A ferroelectric film holds bound charge at its surface, and a graphene sheet lying 0.3 nm above it, wired to the electrode below the film, takes up electrons to screen that charge. How much it takes up depends on the voltage needed to hold a given charge. The curves come from a model with independent electrons in linear bands, a uniform, initially neutral sheet and a fixed polarization in a 10 nm film.

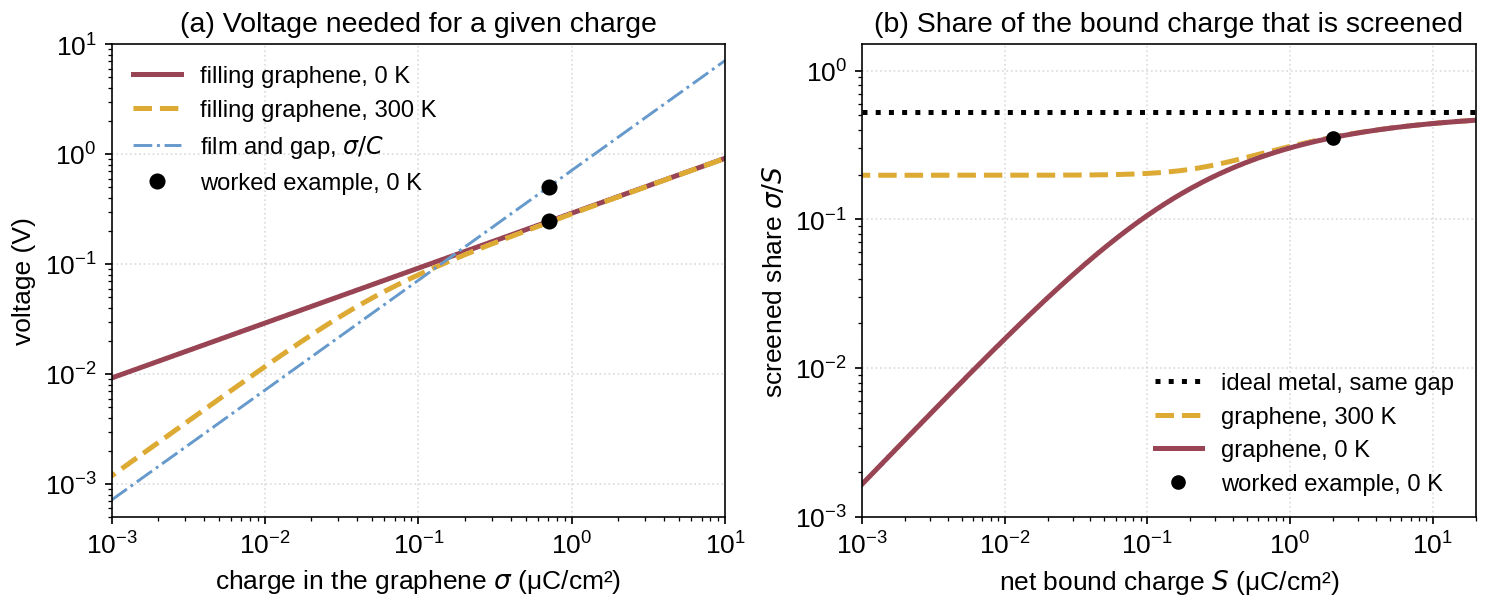

Two panels stand side by side, with logarithmic axes throughout.

**Panel (a)** plots voltage against the graphene charge $\sigma$, from $10^{-3}$ to 10 μC/cm². Three lines rise to the right.

- The solid dark red line, for filling graphene at 0 K, is straight and climbs half a decade per decade of charge, starting near 9 mV.
- The dash-dotted light blue line, for the film and gap, climbs a full decade per decade. It starts near 0.7 mV, crosses the red line a little above 0.1 μC/cm² and ends far above it.
- The dashed yellow line, for filling graphene at 300 K, starts near 1.2 mV and runs parallel to the blue one, then bends over and merges with the red.

Two black dots at one charge, on the red and blue lines, mark a worked example.

**Panel (b)** plots the screened share $\sigma/S$ against the net bound charge $S$ (polarization charge minus trapped charge), from $10^{-3}$ to 20 μC/cm². A dotted black horizontal line near 0.53 marks an ideal metal with the same gap. The red curve, for 0 K, falls ever more steeply towards the left, to below 0.002. The dashed yellow curve, for 300 K, levels off instead. On the right the two merge and approach the dotted line from below. A black dot marks the example at $S=2$ μC/cm².

**Why screening vanishes in the cold sheet.** The unscreened film offers a voltage proportional to $S$, which must cover both filling the graphene and charging the film and gap. What matters is therefore voltage per charge. On the red line $V\propto\sqrt{\sigma}$, so $V/\sigma\propto1/\sqrt{\sigma}$ grows without limit as $\sigma\to0$: neutral graphene has no states at its Fermi level. At small $S$, filling takes nearly all the offered voltage, so $\sigma\propto S^2$ and the screened share goes to zero with $S$.

**Why it survives at 300 K.** Heat spreads the occupation over states on both sides of the neutral point, so a small shift of the level adds charge in proportion. The voltage per charge becomes constant, which is why yellow runs parallel to blue.

Panel (a) even predicts the height of the plateau. At its left edge a metal would need only the blue 0.7 mV, while warm graphene needs $0.7+1.2=1.9$ mV. The share should be

$$0.53\times\frac{0.7}{1.9}\approx0.2,$$

which is where the yellow curve in panel (b) settles.